\section{Self-avoiding walks from the $n\to0$ limit: a hexagon and a chain of hexagons}
\label{app:saw}

\subsection{Statement and conventions}

Spins $\mathbf S_i\in\mathbb R^n$ with $\mathbf S_i^2=n$ sit on the sites of a graph. The average $\langle\cdots\rangle_0$ is taken over independent, uniformly distributed directions, and
\begin{equation}
Z=\Big\langle \prod_{(ij)}e^{K\mathbf S_i\cdot\mathbf S_j}\Big\rangle_0 ,\qquad
G(0,r)=\langle S_0^aS_r^a\rangle ,
\label{eq:model}
\end{equation}
where $K$ is the reduced coupling, $(ij)$ runs over the bonds and the component $a$ is fixed, not summed. Each coefficient of the expansion in $K$ is a rational function of $n$; the limit $n\to0$ is taken coefficient by coefficient. Let $c_N(r)$ be the number of $N$-step self-avoiding walks from $0$ to $r$, and $c_N=\sum_r c_N(r)$. The statement is
\begin{equation}
\lim_{n\to0}Z=1,\qquad \lim_{n\to0}G(0,r)=\sum_N c_N(r)K^N .
\label{eq:saw}
\end{equation}

Odd single-site moments vanish. The even ones are
\begin{equation}
\langle S^{a_1}\cdots S^{a_{2k}}\rangle_0=\frac{n^k}{n(n+2)\cdots(n+2k-2)}\sum_{\text{pairings}}\delta\cdots\delta .
\label{eq:moments}
\end{equation}
For $k=1$ this is $\delta_{a_1a_2}$; for $k\ge2$ the prefactor is of order $n^{k-1}$. Sums over components give polynomials in $n$, so they cannot cancel this factor. In the limit every site therefore carries either no spin factor or two. The surviving bonds form closed loops, each with a factor $n$ from its free component sum (a doubled bond gives $nK^2/2$), and, if sources are present, one path from $0$ to $r$ that visits no site twice. The loops vanish at $n=0$, which proves Eq.~\eqref{eq:saw}.

\subsection{One hexagon, solved at any $n$}

The smallest closed piece of the honeycomb lattice is a ring of six sites. It can be solved without counting walks. The kernel $e^{K\mathbf S\cdot\mathbf S'}$ depends on the angle alone, so by the Funk--Hecke theorem its eigenfunctions are the spherical harmonics of degree $l$, with eigenvalues
\begin{equation}
\lambda_l=\sum_{j\ge0}\frac{(nK/2)^{l+2j}}{j!\,(n/2)_{l+j}},\qquad (x)_m=x(x+1)\cdots(x+m-1).
\label{eq:lambda}
\end{equation}
Let $D_l$ be the number of harmonics of degree $l$, $P_l$ the projector onto them, and $x_a=S^a/\sqrt n$. Multiplication by $x_a$ changes $l$ by $\pm1$. With $w_l=\sum_a\mathrm{Tr}\,(P_lx_aP_{l+1}x_a)$ and $w_{-1}=0$, the constraint $\sum_ax_a^2=1$ gives $D_l=w_l+w_{l-1}$. Since $\sum_lD_lt^l=(1+t)(1-t)^{1-n}$,
\begin{equation}
\sum_l w_lt^l=(1-t)^{1-n},\qquad w_l=\frac{(n-1)_l}{l!}.
\label{eq:weights}
\end{equation}
The traces around the ring are then, for $1\le r\le5$,
\begin{equation}
Z=\sum_lD_l\lambda_l^6,\qquad
G(0,r)=\frac1Z\sum_lw_l\left(\lambda_l^r\lambda_{l+1}^{6-r}+\lambda_l^{6-r}\lambda_{l+1}^r\right).
\label{eq:ring}
\end{equation}
Equation~\eqref{eq:lambda} gives $\lambda_0\to1$, $\lambda_1\to K$ and $\lambda_l=O(n^{l-1})\to0$ for $l\ge2$. With $D_0=w_0=1$ and $D_1=n$,
\begin{equation}
Z\to1,\qquad G(0,r)\to K^r+K^{6-r}.
\label{eq:hexlimit}
\end{equation}
These are the two self-avoiding walks around the hexagon, one in each direction, as Eq.~\eqref{eq:saw} requires. Adding the term $G(0,0)=1$ gives the susceptibility
\begin{equation}
h(K)=\sum_rG(0,r)=1+2(K+K^2+K^3+K^4+K^5).
\label{eq:h}
\end{equation}

For numbers, take $K=1/\sqrt{2+\sqrt2}=0.5412$. The correlation between opposite corners follows from Eq.~\eqref{eq:ring}:
\begin{center}
\begin{tabular}{lc}
$n$ & $G(0,3)$\\ \hline
$1$ & $0.2375$\\
$0.1$ & $0.3034$\\
$0.01$ & $0.3156$\\
$n\to0$ & $0.3170$
\end{tabular}
\end{center}
The first row equals the Ising result $2\tanh^3K/(1+\tanh^6K)$. At the same $K$, $h=3.250$. Since $h$ is a polynomial, a single hexagon has no critical point.

\subsection{A chain of hexagons: critical coupling and exponents}

Join hexagons into an infinite chain by single bonds between facing corners, so that the two linked corners of each hexagon are opposite. This chain is a subgraph of the honeycomb lattice. A link once crossed cannot be crossed again, so a walk that has left a hexagon does not return. Crossing a hexagon takes three steps in two ways, and the link takes one more. Between equivalent corners $m$ cells apart,
\begin{equation}
G_m=\left[(K^3+K^3)K\right]^m=\left(\frac{K}{K_c}\right)^{4m},\qquad K_c=\frac1{\sqrt{\sqrt2}} .
\label{eq:cell}
\end{equation}
A walk from a linked corner either begins in its own hexagon or first crosses the adjacent link, which costs a factor $K$. In both cases it ends in some hexagon, with weight $h$, after a number of complete cells. Hence
\begin{equation}
\chi(K)=\sum_Nc_NK^N=\frac{(1+K)\,h(K)}{1-(K/K_c)^4}.
\label{eq:chi}
\end{equation}
The first singularity on the positive axis is at
\begin{equation}
K_c=0.8409=\frac1{\mu_{\rm ch}},\qquad \mu_{\rm ch}=1.189.
\label{eq:kc}
\end{equation}

The numerator of Eq.~\eqref{eq:chi} has degree six, so $c_{N+4}=c_N/K_c^4=\mu_{\rm ch}^4c_N$ for $N\ge3$. The ratio $c_N/\mu_{\rm ch}^N$ then repeats the four values $2.38$, $3$, $4.20$ and $3.54$. Thus $c_N$ grows as $\mu_{\rm ch}^N$ without a power of $N$, and $\gamma=1$. Correspondingly, $\chi\simeq A/(1-K/K_c)$ near $K_c$, with $A=(1+K_c)h(K_c)/4=3.28$, the mean of the four values.

The relative distance $1-K/K_c$ from the critical coupling is varied in the figure, which compares the full susceptibility of the chain at $n\to0$, Eq.~\eqref{eq:chi}, with the pole term $A/(1-K/K_c)$ on logarithmic axes. Towards $K_c$ the full curve joins the straight line of slope $-1$, which is the exponent $\gamma=1$. Away from $K_c$ it falls below the line, and at $K=0$ it reaches $\chi=1$, where the pole term gives 3.28.

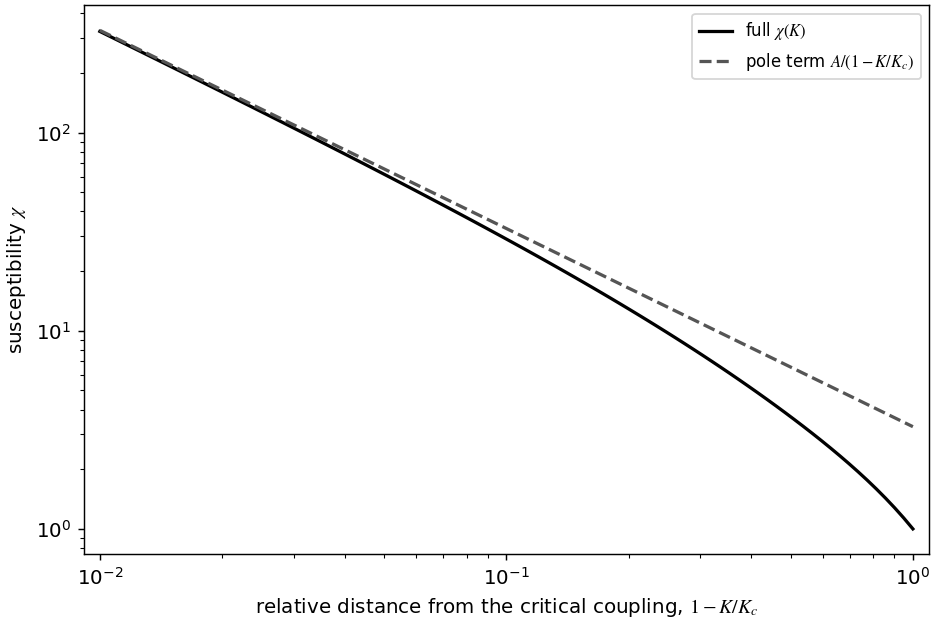

In units of the bond length, one cell advances the walk by 3 in four steps. The incomplete part of a walk has bounded length, so its end-to-end distance is $R=3N/4+O(1)$ and $\nu=1$. The spin correlations give the same exponent: writing $G_m=e^{-3m/\xi}$,
\begin{equation}
\xi=-\frac{3}{4\ln(K/K_c)}\simeq\frac{3}{4}\,\frac1{1-K/K_c}\qquad(K\to K_c^-).
\label{eq:xi}
\end{equation}

\subsection{Comparison with the general statement}

On the full honeycomb lattice, cutting a walk in two gives $c_{M+N}\le c_Mc_N$. By Fekete's lemma $\mu=\lim c_N^{1/N}$ exists and $c_N\ge\mu^N$. The series $\chi=\sum_Nc_NK^N$ therefore converges for $K<1/\mu$ and diverges as $K\to1/\mu$, so $K_c=1/\mu$, as in the chain. The Duminil-Copin--Smirnov theorem supplies
\begin{equation}
\mu=\sqrt{2+\sqrt2}=1.848,\qquad K_c=0.5412.
\label{eq:honey}
\end{equation}
The inequality $\mu_{\rm ch}<\mu$ agrees with the inclusion of the chain in the lattice: a subgraph cannot have more walks.

Now assume the scaling forms $c_N\sim\mu^NN^{\gamma-1}$ and $\langle R^2\rangle_N\sim N^{2\nu}$. Summing over $N$ gives
\begin{equation}
\chi\sim(1-\mu K)^{-\gamma},\qquad
\frac{\sum_N\langle R^2\rangle_Nc_NK^N}{\sum_Nc_NK^N}\sim(1-\mu K)^{-2\nu},
\label{eq:scaling}
\end{equation}
so $\gamma$ and $\nu$ are the susceptibility and correlation-length exponents of the spin model at $n=0$. The one-loop exponents of the Wilson--Fisher fixed point in $d=4-\epsilon$ become
\begin{align}
\gamma&=1+\frac{n+2}{2(n+8)}\,\epsilon+O(\epsilon^2)\;\longrightarrow\;1+\frac{\epsilon}{8}+O(\epsilon^2),\\
\nu&=\frac12+\frac{n+2}{4(n+8)}\,\epsilon+O(\epsilon^2)\;\longrightarrow\;\frac12+\frac{\epsilon}{16}+O(\epsilon^2).
\end{align}
These formulas fix the values and slopes at $\epsilon=0$. The chain extends in one direction and has $\gamma=\nu=1$; it shares with the general case the walk identity~\eqref{eq:saw}, the relation $K_c=1/\mu$ and the correspondence~\eqref{eq:scaling}, while its exponents are its own.